**The result under comment.** Light falls at normal incidence from a transparent ambient of index $n_0$ onto an absorbing medium of index $N=n+ik$. Then

$$r=\frac{n_0-N}{n_0+N},\qquad R=\frac{(n-n_0)^2+k^2}{(n+n_0)^2+k^2},\qquad \tan\varphi=\frac{2n_0k}{n^2+k^2-n_0^2},\qquad \delta=\frac{\lambda}{4\pi k}.$$

Here $\varphi$ is the phase of $r$, $\delta$ the intensity penetration depth and $\lambda$ the vacuum wavelength. Lines of constant $R$ are circles in the $n$–$k$ plane.

**Comment 1, on "absorbing medium": the premises.** The ambient fills $z<0$ and has real $n_0>0$. The medium fills the whole half-space $z>0$, so no wave returns from a back face. Both are linear, isotropic, homogeneous, local and nonmagnetic, and the interface is a sharp plane without surface currents. Fields are real parts of complex amplitudes times $e^{-i\omega t}$. The medium has relative permittivity $\varepsilon=N^2$, and with this time factor absorption means $\operatorname{Im}\varepsilon>0$.

**Comment 2, on "$N=n+ik$": which square root?** Both $N$ and $-N$ square to $\varepsilon$. Let the electric field point along $x$ and put $q=\omega/c=2\pi/\lambda$. Maxwell's equations give in the medium

$$\frac{d^2E}{dz^2}+N^2q^2E=0,$$

with solutions $e^{iNqz}$ and $e^{-iNqz}$. One of them decays with depth and the other grows. The field must stay bounded as $z\to\infty$, so the decaying one is kept, and $N$ names the root for which it reads

$$e^{iNqz}=e^{inqz}\,e^{-kqz},\qquad k>0.$$

Since $\operatorname{Im}\varepsilon=2nk>0$, it follows that $n>0$ as well. Both signs are now fixed.

**Comment 3, on "$r=(n_0-N)/(n_0+N)$": where the two conditions come from.** With unit incident amplitude,

$$E=e^{in_0qz}+r\,e^{-in_0qz}\quad(z<0),\qquad E=t\,e^{iNqz}\quad(z>0).$$

The tangential fields $E_x$ and $H_y$ are continuous at $z=0$. Faraday's law gives $dE/dz=i\omega\mu_0H_y$. Because $\mu_0$ is the same on both sides, continuity of $H_y$ is continuity of $dE/dz$. The two conditions are therefore

$$1+r=t,\qquad n_0(1-r)=Nt.$$

Inserting the first into the second gives $n_0-N=r(n_0+N)$. The factor $n_0+N$ has the positive real part $n_0+n$, so division is allowed:

$$r=\frac{n_0-N}{n_0+N},\qquad t=\frac{2n_0}{n_0+N}.$$

This $r$ is a ratio of electric fields at the plane $z=0$. The reflected magnetic field has the ratio $-r$, because the reflected wave enters $dE/dz$ with the opposite sign.

**Comment 4, on the formula for $R$: what happens to the interference terms.** The incident and reflected waves overlap, so it has to be shown that their energy fluxes separate. The time-averaged flux along $z$ is $S=\tfrac12\operatorname{Re}(E_xH_y^*)$. In the ambient, with $\theta=n_0qz$,

$$S=\frac{n_0}{2\mu_0c}\operatorname{Re}\left[(e^{i\theta}+re^{-i\theta})(e^{i\theta}-re^{-i\theta})^*\right].$$

The bracket multiplies out to $1-|r|^2+re^{-2i\theta}-r^*e^{2i\theta}$. Its last two terms are a number minus its own conjugate, which is purely imaginary. Hence

$$S=\frac{n_0}{2\mu_0c}\,(1-|r|^2).$$

The net flux is the incident flux minus a reflected flux that is $|r|^2$ times as large, so $R=|r|^2$. The step used that $n_0$ is real.

**Comment 5, on the formula for $R$: the modulus and an energy check.** The numerator of $r$ is $(n_0-n)-ik$ and the denominator is $(n_0+n)+ik$. The squared modulus of a quotient is the quotient of the squared moduli, so

$$R=\frac{(n-n_0)^2+k^2}{D},\qquad D=(n+n_0)^2+k^2.$$

Subtracting from one gives

$$1-R=\frac{(n+n_0)^2-(n-n_0)^2}{D}=\frac{4n_0n}{D}.$$

The flux just inside the medium must agree with this. There $H_y=NE_x/(\mu_0c)$, so the flux is $n|t|^2/(2\mu_0c)$. Divided by the incident flux $n_0/(2\mu_0c)$ it is $n|t|^2/n_0=4n_0n/D$, as required. With $n>0$ and $k>0$ these expressions also give $0<R<1$.

**Comment 6, on the formula for $\tan\varphi$: which branch?** Multiply numerator and denominator of $r$ by the conjugate of the denominator:

$$r=\frac{(n_0-n-ik)(n_0+n-ik)}{D}=\frac{n_0^2-n^2-k^2-2in_0k}{D}.$$

Dividing the imaginary part by the real part and reversing both signs gives

$$\tan\varphi=\frac{2n_0k}{n^2+k^2-n_0^2}.$$

The tangent is the same for $r$ and $-r$, so it cannot by itself fix the phase. The imaginary part of $r$ can: it is negative, which puts $\varphi$ between $-\pi$ and $0$. The sign of the real part then selects the quadrant:

- For $n^2+k^2>n_0^2$ the real part is negative, and $\varphi=-\pi+\arctan\dfrac{2n_0k}{n^2+k^2-n_0^2}$.
- For $n^2+k^2=n_0^2$ the real part vanishes, and $\varphi=-\pi/2$.
- For $n^2+k^2<n_0^2$ the real part is positive, and $\varphi=\arctan\dfrac{2n_0k}{n^2+k^2-n_0^2}$, which is negative.

With the time factor $e^{+i\omega t}$ every amplitude is replaced by its conjugate. The index is then written $n-ik$, $\varphi$ changes sign, and $R$ stays as it is.

**Comment 7, on "circles": centre and radius.** Fix $R$ between 0 and 1 and clear the fraction:

$$(n-n_0)^2+k^2=R\left[(n+n_0)^2+k^2\right].$$

Collecting terms gives $(1-R)(n^2+k^2+n_0^2)=2n_0n(1+R)$. Divide by $1-R$ and set

$$a=n_0\frac{1+R}{1-R}.$$

Completing the square in $n$ then gives $(n-a)^2+k^2=a^2-n_0^2$. Since $(1+R)^2-(1-R)^2=4R$, the right-hand side is $\rho^2$ with

$$\rho=\frac{2n_0\sqrt R}{1-R}.$$

The contour is a circle with centre $(a,0)$ and radius $\rho$, and the condition $k>0$ selects its upper half. It meets the axis $k=0$ at

$$n_\pm=a\pm\rho=n_0\,\frac{1\pm\sqrt R}{1\mp\sqrt R}.$$

A whole arc of pairs $(n,k)$ thus shares one reflectance.

**Comment 8, on using $R$ and $\varphi$ together.** The phase supplies the missing condition. Solving $r(n_0+N)=n_0-N$ for $N$ gives $N=n_0(1-r)/(1+r)$, where $1+r=t$ is not zero. With $r=\sqrt R\,e^{i\varphi}$, multiplying numerator and denominator by $1+r^*$ yields

$$n=\frac{n_0(1-R)}{1+R+2\sqrt R\cos\varphi},\qquad k=\frac{-2n_0\sqrt R\sin\varphi}{1+R+2\sqrt R\cos\varphi}.$$

The minus sign in $k$ agrees with Comment 6: $\sin\varphi$ is negative, so $k$ is positive.

**Comment 9, on "penetration depth": which quantity, which wavelength.** Inside the medium the flux is

$$S(z)=\frac{n|t|^2}{2\mu_0c}\,e^{-2kqz}.$$

The factor 2 in the exponent arises because the flux is quadratic in the field. The flux falls to $1/e$ of its surface value at $2kq\delta=1$. With $q=2\pi/\lambda$ this is $\delta=\lambda/(4\pi k)$. The field amplitude falls to $1/e$ at $2\delta$.

A short depth does not by itself mean strong absorption. Let $n\to0$ at fixed $k$: then $\delta$ keeps its value, while the absorbed fraction $4n_0n/D$ tends to zero. The field still decays, and the energy goes back into the reflected wave.

**Comment 10, a numerical illustration: a model of silicon carbide in its reststrahlen band.** Take $\lambda$ = 11.5 µm and a vacuum ambient, $n_0$ = 1. The photon energy $hc/\lambda$ is 0.108 eV. This is below the compiled band gap of 4H-SiC, 3.26 eV (Deguchi 2016), so one photon cannot supply the gap energy. The model accordingly gives the electrons a real constant $\varepsilon_\infty$ and assigns the loss to one damped lattice oscillator:

$$\varepsilon=\varepsilon_\infty\,\frac{\nu_L^2-\nu^2-i\gamma\nu}{\nu_T^2-\nu^2-i\gamma\nu},\qquad \nu=\frac1\lambda.$$

Its parameters are assumed: $\varepsilon_\infty$ = 6.5, $\nu_T$ = 800 cm$^{-1}$, $\nu_L$ = 970 cm$^{-1}$ and $\gamma$ = 5 cm$^{-1}$. The results below are therefore the model's.

For $\gamma\to0$ this $\varepsilon$ is negative between $\nu_T$ and $\nu_L$, and that interval is the model's reststrahlen band. The chosen wavelength corresponds to $\nu$ = 869.6 cm$^{-1}$, which lies inside it. With damping, the permittivity has real part −10.32 and imaginary part 0.630.

To find $n$ and $k$, equate the parts of $N^2=\varepsilon$, which gives $n^2-k^2=\operatorname{Re}\varepsilon$. Its modulus gives $n^2+k^2=|\varepsilon|$. Hence

$$n=\sqrt{\frac{|\varepsilon|+\operatorname{Re}\varepsilon}{2}},\qquad k=\sqrt{\frac{|\varepsilon|-\operatorname{Re}\varepsilon}{2}}.$$

| Quantity | Model value |
|---|---|
| $n$ | 0.0980 |
| $k$ | 3.21 |
| $R$ | 0.966 |
| $1-R$ | 0.0340 |
| $\varphi$ | −145.5° |
| $\delta$ | 0.285 µm |

Here $n^2+k^2>n_0^2$, so the phase comes from the first case of Comment 6. The bare arctangent would give 34.5°, which belongs to $-r$.

The circle through this point meets the axis $k=0$ at $n_-$ = 0.00864 and $n_+$ = 116. Transparent half-spaces with these indices would have the same $R$ as the model crystal. Inserting $R$ and $\varphi$ together into the formulas of Comment 8 returns the $n$ and $k$ of the table.

The reflectance forms a high plateau inside the reststrahlen band, drops steeply at the short-wavelength edge to almost zero just outside it, and falls more gradually beyond the long-wavelength edge. Plotted is the model's $R$ against the vacuum wavelength, with $n_0$ = 1, $\varepsilon_\infty$ = 6.5 and $\gamma$ = 5 cm$^{-1}$ held fixed. The vertical lines mark the band edges $1/\nu_L$ = 10.3 µm and $1/\nu_T$ = 12.5 µm, and between them the wavelength used in the table.

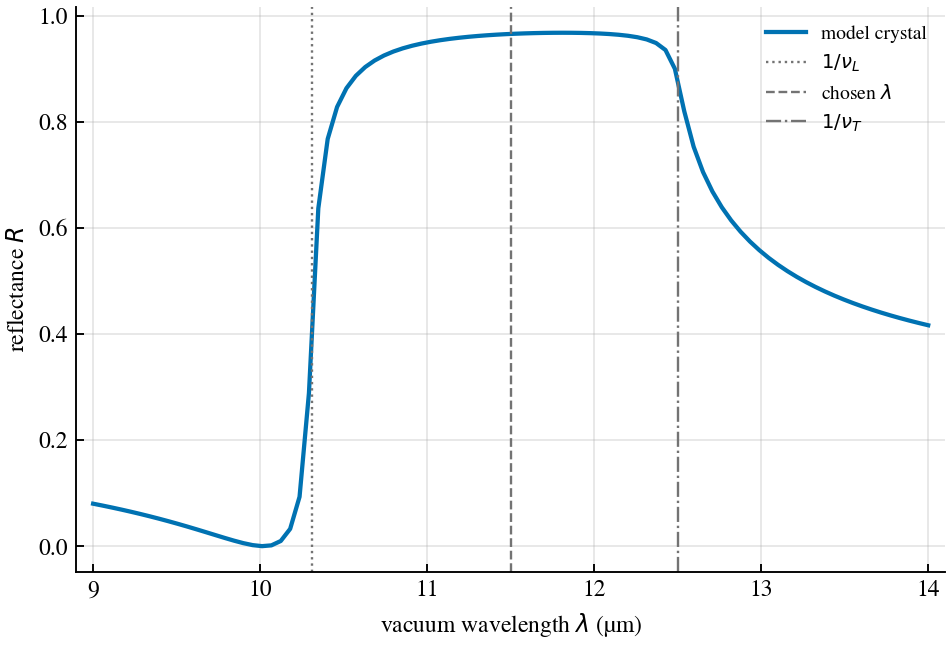

